\section*{Janak theorem and transition-state formula for pseudo-atoms}

\subsection*{Statement}

A pseudo-atom has a fixed ionic pseudopotential, Kohn--Sham orbitals $\varphi_i$ with eigenvalues $\varepsilon_i$, and occupations $f_i$ that may be fractional. Under the premises listed below, its self-consistent energy $E$ obeys
\begin{equation}
\frac{\partial E}{\partial f_i}=\varepsilon_i .
\label{janak}
\end{equation}
For a shell whose total occupation $f$ rises from $f_0$ to $f_0+1$, with eigenvalue $\varepsilon(f)$ and all other occupations held constant,
\begin{equation}
E(f_0+1)-E(f_0)=\int_{f_0}^{f_0+1}\varepsilon(f)\,df
=\varepsilon(m)+\frac{\varepsilon''(m)}{24}+R,\qquad m=f_0+\tfrac12 .
\label{ts}
\end{equation}
If $\varepsilon$ has a continuous fourth derivative on the interval, then
\begin{equation}
|R|\le \frac{1}{2^4\,5!}\max_{f_0\le f\le f_0+1}|\varepsilon''''(f)| .
\label{rem}
\end{equation}
For electron addition to Cl $3p$ the interval runs from $f_0=5$ to 6, and the midpoint, or transition state, is $m=\tfrac{11}{2}$.

Let a reference atom obey the same theorem with eigenvalue $\varepsilon_{\rm ref}(f)$. Then
\begin{equation}
\Delta E_{\rm ps}-\Delta E_{\rm ref}=\int_{f_0}^{f_0+1}\left[\varepsilon_{\rm ps}(f)-\varepsilon_{\rm ref}(f)\right]df ,
\label{transfer}
\end{equation}
so agreement of the eigenvalues along the whole path implies agreement of the energy differences.

\subsection*{Premises and conventions}

Hartree atomic units are used: lengths are in bohr and energies in hartree, unless eV is written. Primes on $\varepsilon(f)$ denote derivatives with respect to $f$.

\begin{enumerate}
\item The ionic pseudopotential $\hat V_{\rm ion}$ is Hermitian and may be nonlocal. It is obtained once, by subtracting the Hartree and exchange-correlation potential of the valence density from the screened pseudopotential of a reference configuration. After this unscreening it depends neither on the occupations nor on the orbitals.
\item The orbitals are orthonormal in the ordinary sense, $\langle\varphi_i|\varphi_j\rangle=\delta_{ij}$.
\item The Hartree, exchange and correlation energies form a functional $E_{\rm Hxc}[n]$ of the valence density. It is defined for noninteger electron number $N=\int n\,d^3r$ and has the functional derivative $v_{\rm Hxc}=\delta E_{\rm Hxc}/\delta n$. The derivative is taken with $N$ free to vary, which fixes the additive constant of $v_{\rm Hxc}$ and hence the zero of the eigenvalues.
\item The orbitals lie in a linear space $\mathcal S$ that does not depend on the occupations. It may be the span of a finite basis.
\item Along the occupation path considered, the self-consistent orbitals are differentiable functions of the path parameter.
\end{enumerate}

With $\hat T$ the kinetic-energy operator, the energy and density are
\begin{equation}
E=\sum_i f_i\langle\varphi_i|\hat T+\hat V_{\rm ion}|\varphi_i\rangle+E_{\rm Hxc}[n],
\qquad n=\sum_i f_i|\varphi_i|^2 .
\label{energy}
\end{equation}
A constant energy of the ion may be added, because it cancels in every difference. The Kohn--Sham equations in $\mathcal S$ read
\begin{equation}
\langle\chi|\hat h|\varphi_i\rangle=\varepsilon_i\langle\chi|\varphi_i\rangle
\quad\text{for every }\chi\in\mathcal S,\qquad
\hat h=\hat T+\hat V_{\rm ion}+v_{\rm Hxc}.
\label{ks}
\end{equation}

\subsection*{Proof of the Janak theorem}

Let the occupations be differentiable functions $f_i(\lambda)$, and let a dot denote $d/d\lambda$. The product rule gives
\begin{equation}
\dot n=\sum_i\dot f_i|\varphi_i|^2+\sum_i f_i\left(\dot\varphi_i^*\varphi_i+\varphi_i^*\dot\varphi_i\right).
\end{equation}
The chain rule for the functional gives $\dot E_{\rm Hxc}=\int v_{\rm Hxc}\,\dot n\,d^3r$. Differentiating the first term of \eqref{energy} as well, and using that $\hat V_{\rm ion}$ is constant and $\hat h$ Hermitian, one obtains
\begin{equation}
\dot E=\sum_i\dot f_i\langle\varphi_i|\hat h|\varphi_i\rangle
+\sum_i f_i\,2\,{\rm Re}\,\langle\dot\varphi_i|\hat h|\varphi_i\rangle .
\label{edot}
\end{equation}
Since $\mathcal S$ is fixed, $\dot\varphi_i$ lies in $\mathcal S$, and \eqref{ks} may be used with $\chi=\dot\varphi_i$. The second sum becomes
\begin{equation}
\sum_i f_i\varepsilon_i\,2\,{\rm Re}\,\langle\dot\varphi_i|\varphi_i\rangle
=\sum_i f_i\varepsilon_i\frac{d}{d\lambda}\langle\varphi_i|\varphi_i\rangle=0 ,
\end{equation}
because the norm stays equal to one. In the first sum, \eqref{ks} with $\chi=\varphi_i$ gives $\langle\varphi_i|\hat h|\varphi_i\rangle=\varepsilon_i$. Therefore
\begin{equation}
\frac{dE}{d\lambda}=\sum_i\varepsilon_i\frac{df_i}{d\lambda}.
\label{path}
\end{equation}
Varying one occupation alone, with $\lambda=f_i$, gives \eqref{janak}.

For a $p$ shell with occupation $f$ spread equally over its six spin-orbitals, the density is spherical and the six eigenvalues coincide in a spin-unpolarised treatment. Each occupation is $f/6$, so \eqref{path} gives $dE/df=6\cdot\tfrac16\,\varepsilon=\varepsilon$.

The fixed pseudopotential is essential to this step. If $\hat V_{\rm ion}$ were regenerated along the path, \eqref{path} would acquire the additional term $\sum_i f_i\langle\varphi_i|d\hat V_{\rm ion}/d\lambda|\varphi_i\rangle$.

\subsection*{Proof of the transition-state formula}

Integration of $dE/df=\varepsilon(f)$ from $f_0$ to $f_0+1$ gives the first equality in \eqref{ts}. Put $f=m+s$ with $-\tfrac12\le s\le\tfrac12$. Taylor's theorem gives
\begin{equation}
\varepsilon(m+s)=\varepsilon(m)+\varepsilon'(m)s+\frac{\varepsilon''(m)}{2}s^2
+\frac{\varepsilon'''(m)}{6}s^3+\frac{\varepsilon''''(\xi_s)}{24}s^4 ,
\end{equation}
with $\xi_s$ between $m$ and $m+s$. The odd terms integrate to zero over the symmetric interval. The even powers give
\begin{equation}
\int_{-1/2}^{1/2}s^2\,ds=\frac1{12},\qquad
\int_{-1/2}^{1/2}s^4\,ds=\frac1{80}.
\end{equation}
The quadratic term therefore contributes $\varepsilon''(m)/24$. The last term is bounded by $\max|\varepsilon''''|/(24\cdot80)$, and $24\cdot80=2^4\,5!$, which proves \eqref{rem}.

An excitation that moves one electron from level $i$ to level $j$ has $\dot f_i=-1$ and $\dot f_j=1$ for $0\le\lambda\le1$. Equation \eqref{path} gives
\begin{equation}
\Delta E=\int_0^1\left[\varepsilon_j(\lambda)-\varepsilon_i(\lambda)\right]d\lambda ,
\end{equation}
and the same expansion applies with $\varepsilon$ replaced by $\varepsilon_j-\varepsilon_i$ and the midpoint at $\lambda=\tfrac12$.

\subsection*{Consequences for transferability}

An all-electron Kohn--Sham atom satisfies the proof with the fixed nuclear attraction in place of $\hat V_{\rm ion}$, provided the remaining premises hold. Its core orbitals may relax: their occupations are constant, so they add nothing to the right-hand side of \eqref{path}. It can thus serve as the reference in \eqref{transfer}, which follows by subtracting the two path integrals.

Define $\delta(f)=\varepsilon_{\rm ps}(f)-\varepsilon_{\rm ref}(f)$ and $D=\Delta E_{\rm ps}-\Delta E_{\rm ref}$. Three bounds follow on the path from $f_0$ to $f_0+1$:
\begin{itemize}
\item If $|\delta|\le\eta$, then $|D|\le\eta$.
\item If $\delta(f_0)=0$ and $|\delta'|\le\kappa_1$, then $|\delta(f_0+t)|\le\kappa_1t$ and $|D|\le\kappa_1/2$.
\item If also $\delta'(f_0)=0$ and $|\delta''|\le\kappa_2$, then $|\delta(f_0+t)|\le\kappa_2t^2/2$ and $|D|\le\kappa_2/6$.
\end{itemize}
Matching the eigenvalue at the reference occupation alone therefore leaves an error governed by the slope of $\delta$. The converse of the transferability statement is false: $\delta(f)=\eta\,(f-m)$ with $\eta\ne0$ gives $D=0$ although the eigenvalues differ everywhere except at the midpoint.

\subsection*{Numerical illustration: electron addition to a Cl $3p$ shell}

\paragraph{Model.} The $3s^2$ pair is counted with the ion, so the $3p$ shell sees a model ion of assumed charge $Z=$ 5 and is neutral at $f=5$. The ionic pseudopotential is taken as
\begin{equation}
V_{\rm ion}(r)=-\frac Zr\left(1-e^{-r/b}\right)-W e^{-r/b},
\end{equation}
with assumed range $b=$ 1 bohr and assumed depth $W=$ 6 hartree. The assumed interaction is the Fermi--Amaldi functional
\begin{equation}
E_{\rm Hxc}[n]=\left(1-\frac1N\right)E_{\rm H}[n],\qquad
E_{\rm H}[n]=\frac12\iint\frac{n(\mathbf r)n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\end{equation}
All energies below are results of this model, not properties of chlorine.

The radial function $u(r)$, equal to $r$ times the radial part of the orbital, lies in the span of two functions with an assumed exponent $\zeta=$ 1.4 bohr$^{-1}$. With $x=2\zeta r$,
\begin{equation}
u_a=\sqrt{\frac{2\zeta}{4!}}\,x^2e^{-x/2},\qquad
u_b=\sqrt{\frac{2\zeta}{5!}}\,x^2(5-x)e^{-x/2}.
\end{equation}
They are orthonormal, since $\int_0^\infty x^4(5-x)e^{-x}dx=5\cdot4!-5!=0$ and $\int_0^\infty x^4(5-x)^2e^{-x}dx=5!$. A normalised real orbital is $u=u_a\cos\theta+u_b\sin\theta$.

\paragraph{Energy.} The one-electron matrix elements for $l=1$ are
\begin{equation}
h_{ij}=\int_0^\infty\left[\frac12\frac{du_i}{dr}\frac{du_j}{dr}+\frac{u_iu_j}{r^2}+V_{\rm ion}u_iu_j\right]dr .
\end{equation}
Let $\tau(\theta)=h_{aa}\cos^2\theta+2h_{ab}\sin\theta\cos\theta+h_{bb}\sin^2\theta$. The equally occupied shell has the spherical density $fu^2/(4\pi r^2)$, hence $E_{\rm H}=f^2J/2$ with
\begin{equation}
J(\theta)=\int_0^\infty\!\!\int_0^\infty\frac{u^2(r)u^2(r')}{\max(r,r')}\,dr\,dr'
=2\zeta\sum_{m,n=4}^{6}q_mq_nM_{mn}.
\end{equation}
Here $q_4=(A+5B)^2$, $q_5=-2B(A+5B)$ and $q_6=B^2$, where $A=\cos\theta/\sqrt{4!}$ and $B=\sin\theta/\sqrt{5!}$. Splitting the double integral at $r=r'$ gives, with the lower incomplete gamma function $\gamma$,
\begin{equation}
M_{mn}=\int_0^\infty e^{-x}\left[x^{m-1}\gamma(n+1,x)+x^{n-1}\gamma(m+1,x)\right]dx .
\end{equation}
Since $N=f$, the energy is
\begin{equation}
E(f,\theta)=f\,\tau(\theta)+\frac{f(f-1)}2J(\theta).
\end{equation}

\paragraph{Eigenvalue.} Let $v_{ij}$ be the matrix elements of the Coulomb potential of the density of one electron in $u$. The functional derivative contributes $(1-1/f)$ times the Hartree potential of $f$ electrons, plus the constant $E_{\rm H}/f^2=J/2$. The Kohn--Sham matrix is thus
\begin{equation}
H_{ij}=h_{ij}+(f-1)v_{ij}+\frac J2\delta_{ij}.
\label{matrix}
\end{equation}
With $u_\perp=du/d\theta$, which is orthogonal to $u$, one has $d\tau/d\theta=2\langle u_\perp|h|u\rangle$ and $dJ/d\theta=4\langle u_\perp|v|u\rangle$. Consequently
\begin{equation}
\langle u_\perp|H|u\rangle=\frac12\left[\frac{d\tau}{d\theta}+\frac{f-1}2\frac{dJ}{d\theta}\right]
=\frac1{2f}\frac{\partial E}{\partial\theta}.
\end{equation}
In this two-dimensional space, $u$ is an eigenvector exactly when $\partial E/\partial\theta=0$. Its eigenvalue is $\langle u|H|u\rangle$, and $\langle u|v|u\rangle=J$, so
\begin{equation}
f(\theta)=1-2\,\frac{d\tau/d\theta}{dJ/d\theta},\qquad
\varepsilon=\tau+\left(f-\tfrac12\right)J .
\end{equation}
The first relation holds where $dJ/d\theta\ne0$ and describes the path through $\theta$. Derivatives along the path follow from $d/df=(df/d\theta)^{-1}d/d\theta$.

\paragraph{Results.} The stationary solutions, each belonging to the lower eigenvalue of \eqref{matrix}, are:

\begin{center}
\begin{tabular}{cccc}
$f$ & $\theta$ (rad) & $\varepsilon$ (eV) & $E$ (eV)\\
\hline
5 & 0.0354 & -12.627 & -241.666\\
$11/2$ & -0.0021 & -6.835 & -246.521\\
6 & -0.0374 & -1.275 & -248.540
\end{tabular}
\end{center}

The total energies give $E(6)-E(5)=$ -6.8733 eV. The integral of the eigenvalue along the path gives -6.8733 eV, as \eqref{ts} requires.

The occupation $f$ runs from 5 to 6 in the plot of the self-consistent eigenvalue $\varepsilon(f)$, with $Z=$ 5, $b=$ 1 bohr, $W=$ 6 hartree and $\zeta=$ 1.4 bohr$^{-1}$ held fixed. The eigenvalue rises almost linearly from -12.6 eV to -1.3 eV and crosses the total-energy difference, drawn as a horizontal line, very near the midpoint $m=\tfrac{11}{2}$.

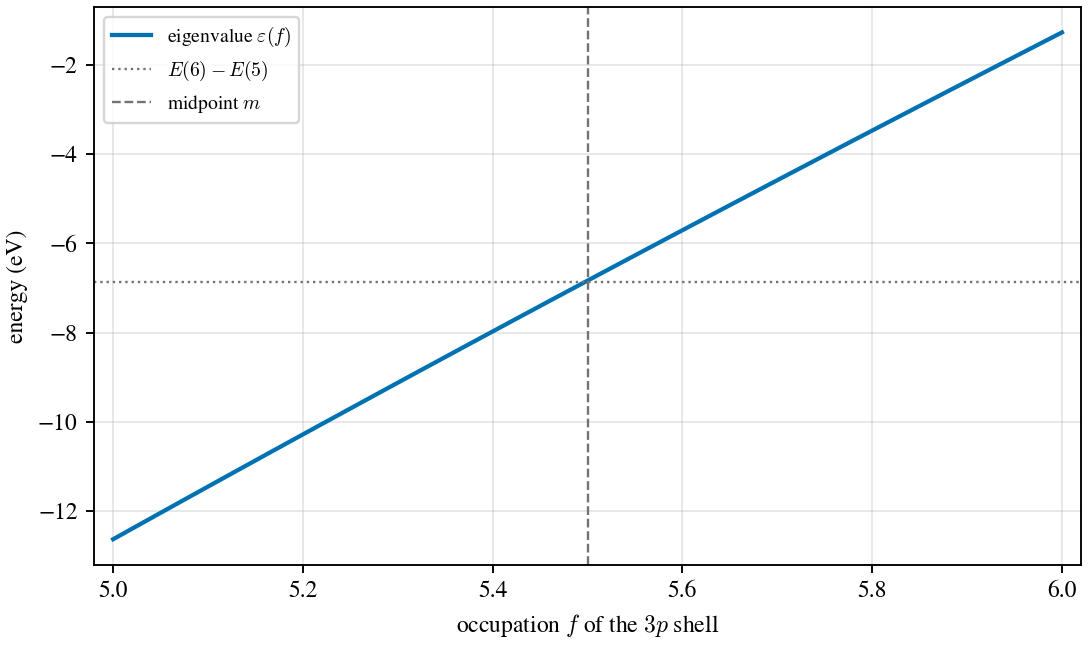

The midpoint eigenvalue alone gives -6.8346 eV. The curvature term $\varepsilon''(\tfrac{11}{2})/24$ is -0.0387 eV, and the two together give -6.8733 eV. Including the curvature reduces the magnitude of the deviation from the total-energy difference from 38.7 meV to 0.058 meV, by more than a factor of ten. The energy released on adding the electron to this model shell is $E(5)-E(6)=$ 6.873 eV.